\section{Drift--diffusion current of a Fermi-degenerate two-dimensional channel}

\subsection{Model, conventions and result}

A long-channel n-MOSFET of width $W$ carries a sheet of electrons from a source at $x=0$ to a drain at $x=L$. The elementary charge is $q>0$, Boltzmann's constant is $k$, the lattice temperature is $T$, and a prime denotes $d/dx$. The electron density per unit area is $n$, and $Q=qn$ is the magnitude of the mobile charge. Voltages are measured from the source and energies from the source Fermi level; the gate voltage is $V_g$ and the drain voltage is $V_{ds}\ge 0$. If $\Gamma$ is the electron flux per unit width along $+x$, the conventional current entering the drain is $I_d=qW\Gamma$. Both derivations use five premises.

\begin{itemize}
\item[(P1)] The state is steady and uniform across the width, and no electrons enter or leave the channel between the contacts.
\item[(P2)] The electrons are independent fermions in one subband with edge $E_0(x)$. Its density of states $D$, per unit area and energy, is constant above the edge and includes spin and valley degeneracy. The local equilibrium distribution is a Fermi function at the uniform temperature $T$.
\item[(P3)] The charge at each $x$ obeys the one-dimensional Gauss law across an oxide of capacitance $C_{ox}$ per unit area (gradual channel). The depletion charge per unit area, of magnitude $Q_{dep}$, is fixed, and the subband edge follows the interface potential $\psi(x)$ rigidly.
\item[(P4)] The mobility $\mu$ is constant.
\item[(P5)] Each end of the channel has the Fermi level of the adjoining contact.
\end{itemize}

Write the local Fermi level as $E_F=-qV(x)$, so that (P5) reads $V(0)=0$ and $V(L)=V_{ds}$. Choose the zero of $\psi$ so that $E_0=-q\psi$. A state of kinetic energy $\varepsilon$ then has the local equilibrium occupation
\begin{equation}
f_0=\frac{1}{1+e^{\varepsilon/kT-\eta}},\qquad
\eta=\frac{E_F-E_0}{kT}=\frac{q(\psi-V)}{kT},
\label{eq:f0}
\end{equation}
and the mobile charge is
\begin{equation}
Q=qD\int_0^\infty f_0\,d\varepsilon=qDkT\,F_0(\eta),\qquad
F_0(\eta)=\ln\left(1+e^{\eta}\right).
\label{eq:Q}
\end{equation}
The next Fermi--Dirac integral is defined through the dilogarithm,
\begin{equation}
F_1(\eta)=-\mathrm{Li}_2\left(-e^{\eta}\right),\qquad
\mathrm{Li}_2(z)=-\int_0^z\frac{\ln(1-t)}{t}\,dt .
\label{eq:F1}
\end{equation}
Differentiation gives $dF_1/d\eta=F_0$, and $F_1\to0$ as $\eta\to-\infty$.

By (P3), Gauss's law is $C_{ox}(V_g-V_0-\psi)=Q+Q_{dep}$, where the constant $V_0$ contains the flat-band voltage and the chosen zero of $\psi$. With the threshold voltage defined as $V_T=V_0+Q_{dep}/C_{ox}$ and the overdrive as $U=V_g-V_T$, it becomes
\begin{equation}
Q=C_{ox}(U-\psi).
\label{eq:gauss}
\end{equation}
Eliminating $\psi$ with Eq.~\eqref{eq:f0} gives
\begin{equation}
U-V=\frac{kT}{q}\left[\eta+\frac{C_q}{C_{ox}}F_0(\eta)\right],\qquad C_q=q^2D .
\label{eq:control}
\end{equation}
The right side increases strictly from $-\infty$ to $+\infty$ with $\eta$, so each $V$ determines one $\eta$ and one $Q$. The values at $V=0$ are called $\eta_s$ and $Q_s$, and those at $V=V_{ds}$ are called $\eta_d$ and $Q_d$. The result to be derived is
\begin{equation}
I_d=\mu\frac{W}{L}\left\{\frac{Q_s^2-Q_d^2}{2C_{ox}}
+D(kT)^2\left[F_1(\eta_s)-F_1(\eta_d)\right]\right\}.
\label{eq:result}
\end{equation}

\subsection{Route A: the grand potential of the gated channel}

The first route starts from the linear law of isothermal transport. The flux is proportional to the gradient of the electrochemical potential, $\Gamma=-(\sigma/q^2)E_F'$, and the mobility is defined by writing the sheet conductance as $\sigma=\mu Q$. Since $E_F=-qV$,
\begin{equation}
I_d=\mu W Q\,V'.
\label{eq:ohm}
\end{equation}
By (P1) the current is independent of $x$, and by Eq.~\eqref{eq:control} the charge depends on $x$ through $V$. Integrating from source to drain with constant $\mu$ therefore gives
\begin{equation}
I_d=\mu\frac{W}{L}\int_0^{V_{ds}}Q(V)\,dV .
\label{eq:QdV}
\end{equation}
The function $Q(V)$ is defined implicitly. Its antiderivative can nevertheless be constructed, because a particle number is minus the derivative of a grand potential with respect to the electrochemical potential.

A single-particle state is empty or filled, so its grand partition function is $1+e^{\eta-\varepsilon/kT}$. The grand potentials of independent states add. Per unit area the subband contributes
\begin{equation}
\begin{aligned}
\omega(\eta)&=-kT\,D\int_0^\infty\ln\left(1+e^{\eta-\varepsilon/kT}\right)d\varepsilon\\
&=-D(kT)^2\int_{-\infty}^{\eta}F_0(s)\,ds=-D(kT)^2F_1(\eta),
\end{aligned}
\label{eq:omega}
\end{equation}
where $s=\eta-\varepsilon/kT$ has been substituted.

Beyond the constant part that balances the depletion charge, the oxide carries the voltage $U-\psi$. For a linear capacitor at a prescribed voltage, the stored energy minus the work of the voltage source is $-C_{ox}(U-\psi)^2/2$. Adding this term to Eq.~\eqref{eq:omega} defines a function of two variables, $\psi$ and $V$, which are for the moment independent:
\begin{equation}
\Omega(\psi,V)=-D(kT)^2F_1\!\left(\frac{q(\psi-V)}{kT}\right)-\frac{C_{ox}}{2}(U-\psi)^2 .
\label{eq:Omega}
\end{equation}
With $Q$ standing for the expression in Eq.~\eqref{eq:Q}, its derivatives are
\begin{equation}
\frac{\partial\Omega}{\partial\psi}=-Q+C_{ox}(U-\psi),\qquad
\frac{\partial\Omega}{\partial V}=Q,
\label{eq:partials}
\end{equation}
and
\begin{equation}
\frac{\partial^2\Omega}{\partial\psi^2}=-\frac{C_q}{1+e^{-\eta}}-C_{ox}<0 .
\label{eq:concave}
\end{equation}
The condition $\partial\Omega/\partial\psi=0$ is Gauss's law, Eq.~\eqref{eq:gauss}. The physical interface potential $\psi_*(V)$ is thus the stationary point of $\Omega$. By Eq.~\eqref{eq:concave} this point is unique, and by the implicit function theorem it is a differentiable function of $V$.

Let $\Omega_*(V)=\Omega(\psi_*(V),V)$ be the stationary value. In its total derivative the change of $\psi_*$ is multiplied by a vanishing factor:
\begin{equation}
\frac{d\Omega_*}{dV}=\frac{\partial\Omega}{\partial\psi}\,\frac{d\psi_*}{dV}+\frac{\partial\Omega}{\partial V}=Q(V).
\label{eq:envelope}
\end{equation}
Hence $\Omega_*$ is the required antiderivative. At the stationary point $U-\psi_*=Q/C_{ox}$, so that
\begin{equation}
\Omega_*=-\frac{Q^2}{2C_{ox}}-D(kT)^2F_1(\eta).
\label{eq:Omegastar}
\end{equation}
Equation~\eqref{eq:QdV} becomes
\begin{equation}
I_d=\mu\frac{W}{L}\left[\Omega_*(V_{ds})-\Omega_*(0)\right].
\label{eq:routeA}
\end{equation}
Inserting Eq.~\eqref{eq:Omegastar} with $(Q_d,\eta_d)$ in the first term and $(Q_s,\eta_s)$ in the second gives Eq.~\eqref{eq:result}. The current is $\mu W/L$ times the difference in grand potential per unit area between the two ends of the channel.

\subsection{Route B: momentum balance from the Boltzmann equation}

The second route uses neither the transport law \eqref{eq:ohm} nor a thermodynamic potential. Take an isotropic parabolic subband with mass $m$ and degeneracy $g$, so that $\varepsilon=p^2/2m$ and $v_x=p_x/m$ for in-plane momentum $\mathbf p$. For a distribution $f(x,\mathbf p)$ define the moments
\begin{equation}
\langle a\rangle=g\int\frac{d^2p}{(2\pi\hbar)^2}\,a\,f,\qquad
n=\langle1\rangle,\quad \Gamma=\langle v_x\rangle,\quad \Pi=\langle p_xv_x\rangle .
\label{eq:moments}
\end{equation}
The last of these is the flux of $x$-momentum. In polar coordinates $d^2p=m\,d\varepsilon\,d\theta$, which yields the constant density of states of (P2),
\begin{equation}
D=\frac{gm}{2\pi\hbar^2}.
\label{eq:D}
\end{equation}

The force on an electron is $-E_0'=q\psi'$. With a relaxation time $\tau$ independent of energy and position, the steady Boltzmann equation is
\begin{equation}
v_x\frac{\partial f}{\partial x}+q\psi'\frac{\partial f}{\partial p_x}=-\frac{f-f_0}{\tau}.
\label{eq:boltzmann}
\end{equation}
Here $\eta(x)$ in $f_0$ is fixed by requiring $f_0$ and $f$ to have the same density. Collisions then conserve particles, and Eq.~\eqref{eq:Q} holds for the nonequilibrium charge. The distribution is taken to decay fast enough at large $p$ for the moments to exist and for boundary terms in momentum to vanish.

Integrate Eq.~\eqref{eq:boltzmann} over momentum. The force term is a total derivative and the collision term integrates to zero, which leaves $\Gamma'=0$. Next multiply Eq.~\eqref{eq:boltzmann} by $p_x$ and integrate. The first term gives $\Pi'$. The second gives $-qn\psi'$ after an integration by parts in $p_x$. On the right, $f_0$ is even in $p_x$ and carries no momentum, while $f$ carries $\langle p_x\rangle=m\Gamma$. Therefore
\begin{equation}
\frac{m\Gamma}{\tau}=Q\psi'-\Pi' .
\label{eq:balance}
\end{equation}
Friction balances the electric force and the divergence of the momentum flux.

To close this equation, expand $f=f_0+f_1+\dots$ in powers of the gradients and retain the first order. Inserting $f_0$ on the left of Eq.~\eqref{eq:boltzmann}, with $\partial f_0/\partial x=\eta'f_0(1-f_0)$ and $\partial f_0/\partial p_x=-v_xf_0(1-f_0)/kT$, gives
\begin{equation}
f_1=\tau v_x\,f_0(1-f_0)\left(\frac{q\psi'}{kT}-\eta'\right).
\label{eq:f1}
\end{equation}
This correction is odd in $p_x$, whereas $p_xv_x$ is even, so it contributes nothing to $\Pi$. Through first order, $\Pi$ equals its value $P$ for the distribution $f_0$, the pressure of the two-dimensional gas. Since $p_xv_x=2\varepsilon\cos^2\theta$ has the angular average $\varepsilon$,
\begin{equation}
P=D\int_0^\infty\varepsilon f_0\,d\varepsilon=D(kT)^2\int_0^\infty\frac{u\,du}{1+e^{u-\eta}},
\label{eq:Pint}
\end{equation}
with $u=\varepsilon/kT$. An integration by parts, followed by the substitution $t=-e^{\eta-u}$, evaluates the integral:
\begin{equation}
\int_0^\infty\frac{u\,du}{1+e^{u-\eta}}
=\int_0^\infty\ln\left(1+e^{\eta-u}\right)du
=\int_0^{-e^{\eta}}\frac{\ln(1-t)}{t}\,dt=F_1(\eta).
\label{eq:parts}
\end{equation}
Thus $P=D(kT)^2F_1(\eta)$. Multiplying Eq.~\eqref{eq:balance} by $qW\tau/m$ now gives the current as a drift term plus a diffusion term,
\begin{equation}
I_d=\mu W\left(Q\psi'-P'\right),\qquad \mu=\frac{q\tau}{m}.
\label{eq:dd}
\end{equation}
The constant mobility of (P4) follows here from constant $\tau$ and $m$.

Gauss's law, Eq.~\eqref{eq:gauss}, gives $\psi'=-Q'/C_{ox}$, so the electric force is itself a derivative, $Q\psi'=-(Q^2/2C_{ox})'$. Consequently
\begin{equation}
I_d=-\mu W\frac{d}{dx}\left[\frac{Q^2}{2C_{ox}}+D(kT)^2F_1(\eta)\right].
\label{eq:routeB}
\end{equation}
Because $\Gamma'=0$, the left side is constant and the bracket is linear in $x$. Integrating from $0$ to $L$, with the end values fixed by (P5), gives Eq.~\eqref{eq:result} again. This route identifies the term in $Q^2$ as the drift current and the term in $F_1$ as the diffusion current, each averaged over the channel length.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes need (P1) to make the current independent of $x$, and (P5) to fix the end values. Premise (P2) determines the functions $F_0$ and $F_1$. Premise (P3) makes $Q$ linear in the subband edge, which produces the quadratic term in Eq.~\eqref{eq:result}. Neither route expands in $\eta$, so the formula joins the nondegenerate and degenerate regimes, and the two ends of one channel may lie in different regimes.

The rigid shift in (P3) can be relaxed in one way without changing either derivation. Suppose that $E_0=-q\psi+qQ/C_c$ with a constant $C_c$. The variable $\tilde\psi=\psi-Q/C_c$ then obeys $E_0=-q\tilde\psi$ and $U-\tilde\psi=Q(1/C_{ox}+1/C_c)$. Equations~\eqref{eq:control} and \eqref{eq:result} hold with $1/C_{ox}$ replaced by $1/C_{ox}+1/C_c$.

\paragraph{Route A.}
This route assumes local thermodynamic equilibrium, so that $\Omega$ is defined at each $x$, and it postulates the linear law \eqref{eq:ohm}. It needs no mass, no classical trajectories and no model of scattering: the band structure enters through $D$, and the collisions through the parameter $\mu$. Constancy of $\mu$ is used in one step, where it is taken outside the integral in Eq.~\eqref{eq:QdV}. For a mobility that depends on the charge, the same step gives $I_d=(W/L)\int_0^{V_{ds}}\mu(Q)\,Q\,dV$ instead.

\paragraph{Route B.}
This route assumes a semiclassical distribution, a parabolic band, and a single time $\tau$ that both destroys momentum and returns the electrons to the lattice temperature. It also truncates the gradient expansion. In return it derives what route A postulates. From $dP/d\eta=D(kT)^2F_0=QkT/q$ and Eq.~\eqref{eq:f0},
\begin{equation}
Q\psi'-P'=Q\left(\psi-\frac{kT}{q}\eta\right)'=QV',
\label{eq:equiv}
\end{equation}
so Eq.~\eqref{eq:dd} implies Eq.~\eqref{eq:ohm}. The kinetic pressure equals $-\omega$, and the bracket in Eq.~\eqref{eq:routeB} equals $-\Omega_*$. Writing $\mu P'=\mathcal D\,Q'$ gives the diffusion coefficient
\begin{equation}
\mathcal D=\mu\frac{dP}{dQ}=\frac{\mu kT}{q}\left(1+e^{-\eta}\right)\ln\left(1+e^{\eta}\right).
\label{eq:einstein}
\end{equation}
This generalized Einstein relation is a consequence of the premises and need not be added to them.

Two of the premises of route B can be expressed by dimensionless numbers. Define the mean kinetic energy $\bar\varepsilon=P/n=kTF_1/F_0$, the speed $\bar v=(2\bar\varepsilon/m)^{1/2}$ and the free path $\ell=\bar v\tau$, and set
\begin{equation}
\kappa=\frac{m\bar v\ell}{\hbar}=\frac{2\bar\varepsilon\tau}{\hbar},\qquad
\delta=\frac{q\ell V'}{kT}=\frac{q\ell I_d}{\mu WQkT}.
\label{eq:small}
\end{equation}
The semiclassical premise is $\kappa\gg1$: the free path is long compared with the reduced de Broglie wavelength. The last factor in Eq.~\eqref{eq:f1} equals $qV'/kT$, so $|f_1|\le\delta\,f_0(1-f_0)$ at the speed $\bar v$. The premise behind the truncation is therefore $\delta\ll1$: the Fermi level drops by much less than $kT$ over a free path.

\subsection{Limits and a model channel at 4.2 K}

For $\eta_s\ll-1$, both $F_0$ and $F_1$ tend to $e^\eta$ throughout the channel, and the diffusion term in the braces of Eq.~\eqref{eq:result} becomes $(kT/q)(Q_s-Q_d)$. The ratio of drift to diffusion is then $q(Q_s+Q_d)/(2C_{ox}kT)$. If also $Q_s\ll C_{ox}kT/q$, Eq.~\eqref{eq:control} reduces to $\eta=q(U-V)/kT$, and
\begin{equation}
I_d\simeq\mu\frac{W}{L}D(kT)^2\,e^{qU/kT}\left(1-e^{-qV_{ds}/kT}\right).
\label{eq:weak}
\end{equation}
The current in this limit changes by a decade for a gate swing of $(kT/q)\ln10$.

For the opposite limit, integrate the identity $F_0(\eta)-F_0(-\eta)=\eta$ from zero, using $F_1(0)=\pi^2/12$, to obtain
\begin{equation}
F_1(\eta)=\frac{\eta^2}{2}+\frac{\pi^2}{6}-F_1(-\eta).
\label{eq:reflect}
\end{equation}
When $\eta_d\gg1$, drop the terms of order $e^{-\eta}$. Then $Q=qDkT\eta$, the constant $\pi^2/6$ cancels between the two ends, and the diffusion term becomes $(Q_s^2-Q_d^2)/2C_q$. Equation~\eqref{eq:control} gives $Q=C(U-V)$ with $1/C=1/C_{ox}+1/C_q$, so that
\begin{equation}
I_d\simeq\mu\frac{W}{L}\,C\left(UV_{ds}-\frac{V_{ds}^2}{2}\right).
\label{eq:deg}
\end{equation}
At fixed $\mu$ and $U$ this current is independent of temperature, and diffusion carries the share $C_{ox}/(C_{ox}+C_q)$ of it.

Consider a model of a silicon (001) n-MOSFET at $T=4.2$~K, where $kT/q=0.362$~mV. All its device parameters are assumed: $m=0.2\,m_e$ with $m_e$ the free-electron mass, $g=4$ (two spin states in each of two valleys), an oxide of thickness 5~nm and relative permittivity 4, $\mu=1$~m$^2$/(V\,s), $W=10$~$\mu$m and $L=50$~$\mu$m. The numbers that follow belong to this model. It has $C_{ox}=0.708$~$\mu$F/cm$^2$, $C_q=26.8$~$\mu$F/cm$^2$ and $\tau=1.14$~ps, and the swing in the limit \eqref{eq:weak} is 0.833~mV per decade. Table~\ref{tab:model} lists the solutions of Eq.~\eqref{eq:control} and the current from Eq.~\eqref{eq:result}.

\begin{table}[h]
\centering
\caption{Model channel at $V_{ds}=1$~mV. The diffusion share is the fraction of $I_d$ due to the $F_1$ term. The numbers $\delta$ and $\kappa$ are evaluated at the drain end.}
\label{tab:model}
\begin{tabular}{rrrrrrr}
\hline
$U$ (mV) & $\eta_s$ & $\eta_d$ & $I_d$ (nA) & diffusion (\%) & $\delta$ (\%) & $\kappa$\\
\hline
$-2$ & $-5.66$ & $-8.30$ & $0.0243$ & $93.4$ & $0.80$ & $1.25$\\
$2$ & $-1.58$ & $-2.01$ & $3.04$ & $15.4$ & $0.20$ & $1.29$\\
$20$ & $1.16$ & $1.06$ & $27.1$ & $3.40$ & $0.19$ & $1.74$\\
$100$ & $7.12$ & $7.05$ & $137$ & $2.58$ & $0.31$ & $4.70$\\
$300$ & $21.37$ & $21.30$ & $413$ & $2.58$ & $0.52$ & $13.4$\\
\hline
\end{tabular}
\end{table}

Diffusion carries most of the current in the first row, and drift carries most of it in the others. The last row reproduces the degenerate limit \eqref{eq:deg}, which gives 413~nA with a diffusion share of 2.58\%. In every row $\delta$ is below 1\%. The number $\kappa$ exceeds 10 in the last row, where both numerical conditions of route B are therefore met at the drain end. In the first three rows $\kappa$ is below 2, so the semiclassical premise is not met, and the tabulated current rests on route A with the transport law \eqref{eq:ohm} taken as a premise.

At what gate voltage does drift take over from diffusion? The plot of Eq.~\eqref{eq:result} and its two terms against $U$, for the model channel at $T=4.2$~K and $V_{ds}=1$~mV, shows the terms crossing just below threshold, where the exponential rise of $I_d$ levels off and the electrons are still nondegenerate. The Fermi level at the source reaches the subband edge ($\eta_s=0$) only at $U=9.5$~mV, and beyond that the two terms run nearly parallel on the logarithmic scale as the diffusion share falls toward its degenerate value of 2.58\%.

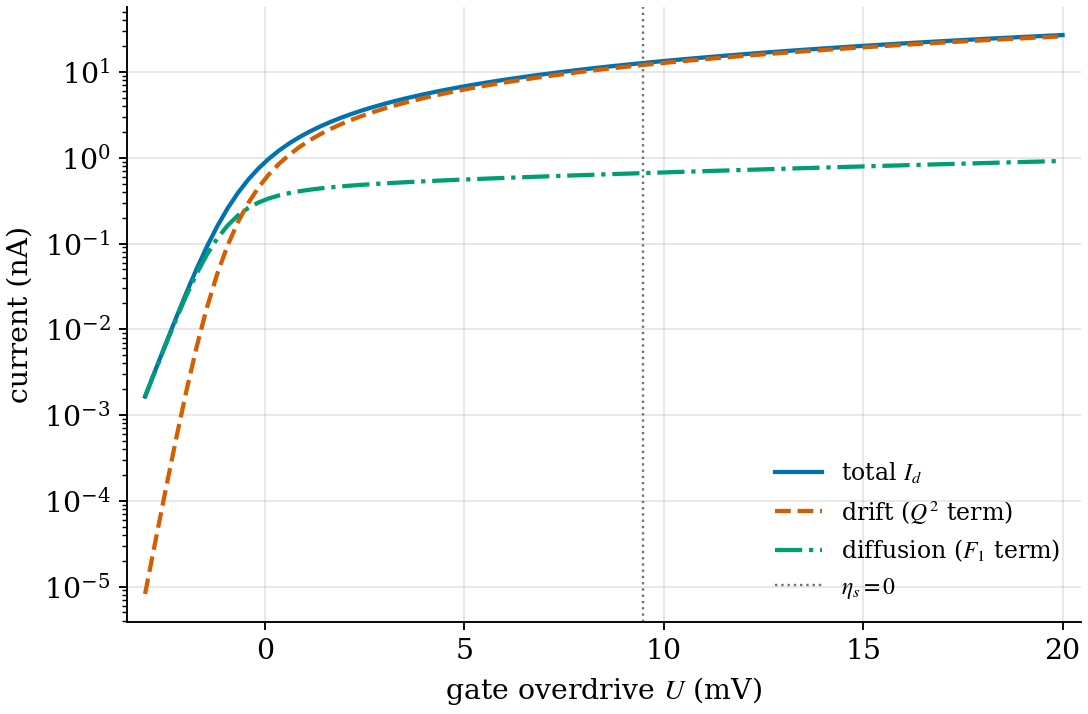

